# Counting the electrons two atoms share: office hours on projected populations

**Student:** I want the number of electrons on one hydrogen atom in H₂. The molecule has two electrons and two equal atoms, so the answer is one. What is there to compute?

**Lecturer:** That answer assumes that the atomic populations must add up to two. Ask a different question: how much of the electron density operator lies in the space spanned by the orbitals of atom A? Two atomic spaces that overlap can both claim the same electron, and the double claim measures sharing.

Our conventions are these. Orbitals are real and normalised. The orbitals $\mu$ of each atom, and those of both atoms together, are linearly independent. $S_{\mu\nu}=\langle\mu|\nu\rangle$ is the overlap matrix, and $S_{AA}$ is its block for atom A. The density operator $D$ is summed over spin, so $\mathrm{Tr}\,D=N$, the number of electrons.

## Problem 1. The projector of an atom

**Lecturer:** Show that
$$P_A=\sum_{\mu,\nu\in A}|\mu\rangle\,(S_{AA}^{-1})_{\mu\nu}\,\langle\nu|$$
is the orthogonal projector onto the space of atom A, and find its trace.

**Student:** Why the inverse matrix? I would write $\sum_\mu|\mu\rangle\langle\mu|$ and be done.

**Lecturer:** Try your operator on two orbitals of one atom with overlap $t>0$. For the normalised sum $\varphi=(\mu_1+\mu_2)/\sqrt{2(1+t)}$, each overlap $\langle\mu_i|\varphi\rangle$ equals $\sqrt{(1+t)/2}$. Your operator then has the expectation value $1+t$. A projector cannot exceed one.

### Solution

**Student:** So I square the version with the inverse:
$$P_A^2=\sum|\mu\rangle(S_{AA}^{-1})_{\mu\nu}\,S_{\nu\lambda}\,(S_{AA}^{-1})_{\lambda\kappa}\langle\kappa|=P_A .$$
The middle overlap cancels one inverse. The operator is Hermitian because $S_{AA}^{-1}$ is symmetric.

**Lecturer:** It also leaves each orbital of A unchanged, since $P_A|\lambda\rangle=\sum|\mu\rangle(S_{AA}^{-1})_{\mu\nu}S_{\nu\lambda}=|\lambda\rangle$, and it annihilates every function orthogonal to all of them. That identifies it as the orthogonal projector onto their span. Its trace is
$$\mathrm{Tr}\,P_A=\sum_{\mu\nu}(S_{AA}^{-1})_{\mu\nu}S_{\nu\mu}=\dim A .$$

**Student:** And if I mix the orbitals of A among themselves?

**Lecturer:** An invertible mixing keeps the span. A span has one orthogonal projector, so $P_A$ stays the same.

## Problem 2. The projected population and its bounds

**Lecturer:** Define $n_A=\mathrm{Tr}(DP_A)$. Find its bounds, and express it through matrices when $D=\sum_{\mu\nu}|\mu\rangle p_{\mu\nu}\langle\nu|$.

**Student:** I distrust populations. Can this one turn negative?

### Solution

**Lecturer:** Write $D$ in its natural orbitals, $D=\sum_i n_i|\varphi_i\rangle\langle\varphi_i|$. The Pauli principle gives $0\le n_i\le2$. Then
$$n_A=\sum_i n_i\,\langle\varphi_i|P_A|\varphi_i\rangle .$$

**Student:** A projector has expectation values between 0 and 1, so no term is negative. Replacing each expectation value by 1 gives $n_A\le N$.

**Lecturer:** Now replace each $n_i$ by 2 instead, with the natural orbitals completed to a full orthonormal set. The sum becomes $2\,\mathrm{Tr}\,P_A$. Together,
$$0\le n_A\le\min(N,\,2\dim A).$$

For the matrix form, insert the expansion of $D$. Each orbital of A meets the density through overlaps on both sides:
$$n_A=\mathrm{Tr}\left[S_{AA}^{-1}\,(SpS)_{AA}\right].$$

**Student:** So I need the block of $SpS$, and not the block of $p$.

**Lecturer:** Yes. The overlaps carry in the part of the density that is written with orbitals of other atoms but reaches into the space of A.

## Problem 3. The shared-electron number

**Lecturer:** Let $P_{AB}$ project onto the span of all orbitals of A and B together, and let $n_{AB}=\mathrm{Tr}(DP_{AB})$. Define
$$s_{AB}=n_A+n_B-n_{AB}.$$
Show that $s_{AB}=0$ if the two atomic spaces are orthogonal, and that $s_{AB}\le\min(n_A,n_B)$.

**Student:** This looks like counting members of two clubs: add the lists, then subtract the combined list. But subspaces are not sets. Why should the rule carry over?

### Solution

**Lecturer:** It is a definition, and we test what it does. For orthogonal spaces, an orthonormal basis of A and one of B join to an orthonormal basis of the combined space. Hence $P_{AB}=P_A+P_B$, and the trace with $D$ gives $s_{AB}=0$.

**Student:** And the upper bound?

**Lecturer:** The space of B lies inside the combined space, so $P_{AB}-P_B$ is itself a projector. Therefore $n_{AB}\ge n_B$, which gives $s_{AB}\le n_A$. Exchange the labels for the other half.

**Student:** You gave no lower bound of zero. With clubs, the number of shared members cannot be negative.

**Lecturer:** That is where the analogy with sets fails, and the next problem shows it. Note one more consequence. If all occupied orbitals lie in the combined space, then $n_{AB}=N$ and
$$n_A+n_B=N+s_{AB}.$$
The populations exceed $N$ by the shared number.

## Problem 4. H₂ with one orbital per atom

**Lecturer:** Take one orbital $a$ on atom A and one orbital $b$ on atom B, with $0<S=\langle a|b\rangle<1$. Put both electrons into
$$\sigma=\frac{a+b}{\sqrt{2(1+S)}} .$$
Find $n_A$ and $s_{AB}$.

### Solution

**Student:** The projector is $P_A=|a\rangle\langle a|$. I need one overlap:
$$\langle a|\sigma\rangle=\frac{1+S}{\sqrt{2(1+S)}}=\sqrt{\frac{1+S}{2}} .$$
Two electrons give
$$n_A=2\,\langle a|\sigma\rangle^2=1+S .$$
By symmetry $n_B=1+S$. The orbital $\sigma$ lies in the combined space, so $n_{AB}=2$ and
$$s_{AB}=2(1+S)-2=2S .$$
But now each hydrogen atom has more than one electron. Is the molecule charged?

**Lecturer:** No. Subtract half of the shared number from each atom and you recover one electron apiece. The excess $S$ on each atom is half of the shared number $2S$.

**Student:** You promised me a negative value.

**Lecturer:** Put both electrons into the antibonding orbital $\sigma^*=(a-b)/\sqrt{2(1-S)}$. The same steps give $n_A=1-S$ and $s_{AB}=-2S$. Since all the populations are linear in $D$, occupations $n_g$ of $\sigma$ and $n_u$ of $\sigma^*$ give
$$s_{AB}=S\,(n_g-n_u).$$
One electron in each orbital gives zero.

## Problem 5. The same molecule with a covalent wave function

**Student:** A doubly occupied $\sigma$ contains the terms $a(1)a(2)$ and $b(1)b(2)$, with both electrons on one atom. When I pull the atoms apart, I do not want those terms. Does the shared number depend on them?

**Lecturer:** Compute it for the covalent singlet, whose spatial part is
$$\Psi=\frac{a(1)b(2)+b(1)a(2)}{\sqrt{2(1+S^2)}} .$$

### Solution

**Lecturer:** Integrate $2\,\Psi(1,2)\Psi(1',2)$ over electron 2. The factors $\langle a|a\rangle=\langle b|b\rangle=1$ and $\langle a|b\rangle=S$ give the matrix of $D$ in the basis $(a,b)$:
$$p=\frac{1}{1+S^2}\begin{pmatrix}1&S\\S&1\end{pmatrix}.$$

**Student:** That is the overlap matrix divided by $1+S^2$. So $SpS$ is the third power of the overlap matrix divided by the same number, and its first diagonal element is
$$n_A=\frac{1+3S^2}{1+S^2} .$$
With $n_{AB}=2$,
$$s_{AB}^{\rm cov}=2n_A-2=\frac{4S^2}{1+S^2} .$$

**Lecturer:** Compare it with the orbital result:
$$2S-\frac{4S^2}{1+S^2}=\frac{2S(1-S)^2}{1+S^2}>0 .$$
At equal overlap the covalent function shares less. For small $S$ its shared number falls as $4S^2$, while the doubly occupied orbital gives $2S$.

## Problem 6. More functions on each atom

**Student:** One orbital per atom is crude. I would add functions until the population converges.

**Lecturer:** It converges, but look at the limit. Suppose that the density is fixed and has finitely many occupied natural orbitals, and that the atomic spaces grow until $P_A\varphi_i\to\varphi_i$ for each of them. Find the limits of $n_A$ and $s_{AB}$. Then follow the approach for Gaussian orbitals
$$a=\left(\frac{2\alpha}{\pi}\right)^{3/4}e^{-\alpha|\mathbf r-\mathbf R_A|^2},\qquad b=\left(\frac{2\alpha}{\pi}\right)^{3/4}e^{-\alpha|\mathbf r-\mathbf R_B|^2}$$
at distance $R$, with both electrons in $\sigma$.

### Solution

**Lecturer:** Each expectation value $\langle\varphi_i|P_A|\varphi_i\rangle$ tends to 1, so
$$n_A\to\sum_i n_i=N .$$
The same holds for B. Since $n_A\le n_{AB}\le N$, also $n_{AB}\to N$, and therefore $s_{AB}\to N$.

**Student:** So a complete set on one atom claims every electron in the molecule?

**Lecturer:** Yes, because a complete set can describe any function, wherever that function is centred. Watch it happen. Let $z$ run along the axis from A towards B, starting at A, and set $u=\sqrt{2\alpha}\,z$ and $\eta=\sqrt\alpha\,R$. The functions
$$\chi_k=\frac{H_k(u)}{\sqrt{2^k k!}}\,a,\qquad k=0,1,2,\dots$$
with Hermite polynomials $H_k$ are orthonormal, and $\chi_0=a$. The generating function $e^{2ut-t^2}=\sum_k H_k(u)\,t^k/k!$ with $t=\eta/\sqrt2$ turns the displaced Gaussian into
$$b=\sum_{k=0}^\infty c_k\chi_k,\qquad c_k=e^{-\eta^2/2}\,\frac{\eta^k}{\sqrt{k!}} .$$

**Student:** The first coefficient is the overlap, so $S=e^{-\eta^2/2}$.

**Lecturer:** Right. Give atom A the functions up to $k=M$, and give atom B their mirror images. The part of $b$ inside the space of A has the squared norm
$$Q_M=e^{-\eta^2}\sum_{k=0}^M\frac{\eta^{2k}}{k!} .$$
With $\langle a|P_A|a\rangle=1$ and $\langle a|P_A|b\rangle=S$,
$$n_A=\frac{1+2S+Q_M}{1+S},\qquad s_{AB}=2n_A-2=\frac{2(S+Q_M)}{1+S} .$$

**Student:** For $M=0$ I have $Q_0=S^2$, which returns $1+S$ and $2S$. For $M\to\infty$ the exponential series gives $Q_M\to1$, and both numbers become 2.

**Lecturer:** And the density never changed. The value of $s_{AB}$ therefore belongs to a density together with a choice of atomic spaces. We choose one orbital per atom for the application.

The plot below shows $s_{AB}$ against $\eta=\sqrt\alpha R$ with both electrons in $\sigma$, for functions up to $k=M$ on each atom. At a given $\eta$ all the curves describe the same density, yet the shared number rises with $M$. For each finite $M$ it still falls towards zero at large distance, but larger atomic spaces keep it close to 2 further out.

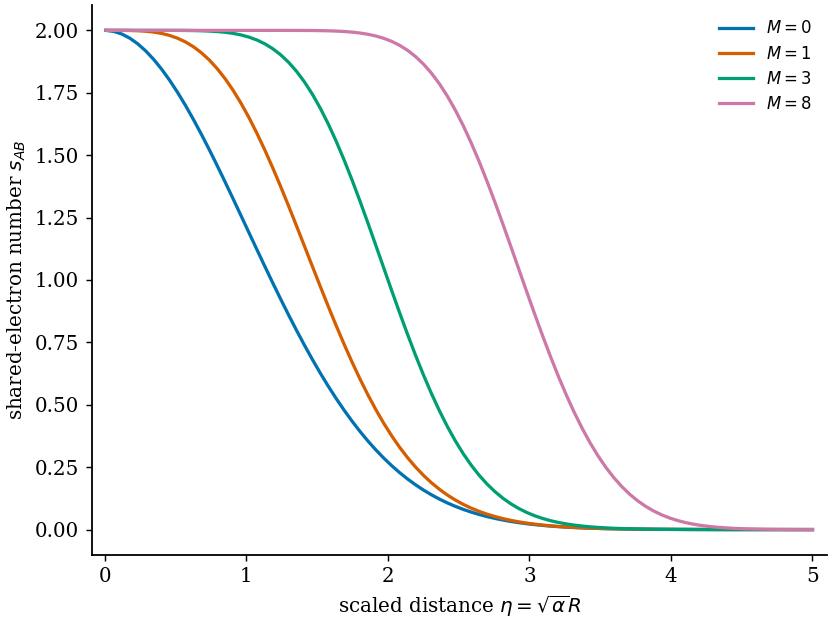

## Problem 7. H₂ at equilibrium and stretched

**Lecturer:** Use the Gaussian model with both electrons in $\sigma$. Find the distance and the exponent that minimise its energy. Then hold the exponent fixed, stretch the molecule to two and three times that distance, and compare the shared numbers.

**Student:** Why not just pick a bond length?

**Lecturer:** Because the model has its own equilibrium, and the overlap should belong to it. We work in Hartree atomic units, with fixed nuclei and a nonrelativistic Hamiltonian.

### Solution

**Lecturer:** At fixed $\eta=\sqrt\alpha R$, kinetic energies scale as $\alpha$ and Coulomb energies as $\sqrt\alpha$. So
$$E=\alpha\,T(\eta)+\sqrt\alpha\,V(\eta).$$
The kinetic matrix elements, for $\alpha=1$, are $3/2$ for $a$ with itself and $(3-\eta^2)S/2$ between $a$ and $b$. Two electrons in $\sigma$ give
$$T=\frac{3+(3-\eta^2)S}{1+S} .$$

**Student:** And the Coulomb integrals?

**Lecturer:** Each product of two orbitals is a Gaussian charge of exponent $2\alpha$. The product $ab$ sits at the midpoint and carries the charge $S$. Two unit Gaussian charges with exponents $p$ and $q$ at distance $d$ interact with the energy $\mathrm{erf}(\sqrt{m}\,d)/d$, where $m=pq/(p+q)$. For $d\to0$ this becomes $2\sqrt{m/\pi}$. A nucleus is the limit $q\to\infty$, so $m=2\alpha$ for attraction and $m=\alpha$ for repulsion between electrons. Collecting terms, $V=V_{\rm ne}+V_{\rm ee}+1/\eta$ with
$$V_{\rm ne}=-\frac{2}{1+S}\left[2\sqrt{\frac2\pi}+\frac{\mathrm{erf}(\sqrt2\,\eta)}{\eta}+\frac{4S\,\mathrm{erf}(\eta/\sqrt2)}{\eta}\right],$$
$$V_{\rm ee}=\frac{1}{2(1+S)^2}\left[\frac{2(1+2S^2)}{\sqrt\pi}+\frac{\mathrm{erf}(\eta)}{\eta}+\frac{8S\,\mathrm{erf}(\eta/2)}{\eta}\right].$$

**Student:** The energy is quadratic in $\sqrt\alpha$. For $V<0$ the minimum is at $\sqrt\alpha=-V/(2T)$, and
$$E=-\frac{V^2}{4T} .$$
One variable is left.

**Lecturer:** Searching between $\eta=1/2$ and $\eta=2$ gives the minimum at $\eta_e=$ 0.946, with an energy below that at either end. There $\alpha=$ 0.370 $a_0^{-2}$ and $E=$ −0.981 hartree. The model's equilibrium distance is $R_e=$ 1.55 $a_0$, or 0.823 Å.

**Student:** With the exponent held fixed, $\eta$ is proportional to $R$. If $S_e$ is the overlap at equilibrium, then at $R=fR_e$ I get $S=S_e^{f^2}$. Stretching by two raises the overlap to the fourth power.

**Lecturer:** That gives the whole table, with one orbital per atom:

| $R/R_e$ | $R$ (Å) | $S$ | $n_A=1+S$ | $s_{AB}=2S$ | $s_{AB}^{\rm cov}$ |
|---|---|---|---|---|---|
| 1 | 0.823 | 0.639 | 1.64 | 1.28 | 1.16 |
| 2 | 1.65 | 0.167 | 1.17 | 0.334 | 0.109 |
| 3 | 2.47 | 0.0179 | 1.02 | 0.0357 | 0.00128 |

The last column uses the covalent function of Problem 5 with the same orbitals at the same distances.

**Student:** Something bothers me. At large distance the doubly occupied $\sigma$ still puts both electrons on one atom half of the time. Yet its shared number goes to zero, just like that of the covalent function.

**Lecturer:** Look at the density matrices for $S\to0$. The orbital function gives $p=\begin{pmatrix}1&1\\1&1\end{pmatrix}$ and the covalent one gives the unit matrix. Without overlap, $n_A$ reads the diagonal element, which is 1 in both. So a vanishing $s_{AB}$ does not tell you which of the two wave functions you have.

**Student:** And if I enlarge the atomic spaces at equilibrium, as in Problem 6?

**Lecturer:** Keep the density at $R_e$ with both electrons in $\sigma$, and add functions along the axis:

| highest $k$ on each atom | $n_A$ | $s_{AB}$ |
|---|---|---|
| 0 | 1.64 | 1.28 |
| 1 | 1.86 | 1.72 |
| 2 | 1.96 | 1.92 |
| 3 | 1.99 | 1.98 |

**Student:** The numbers climb towards 2, although the molecule is the same. So when I quote a shared-electron number, I must name the atomic orbitals that define the atoms.

**Lecturer:** Yes. With one orbital per atom and both electrons in $\sigma$, the number is $2S$, and it falls as the molecule is stretched. With complete atomic spaces it is $N$ at every distance.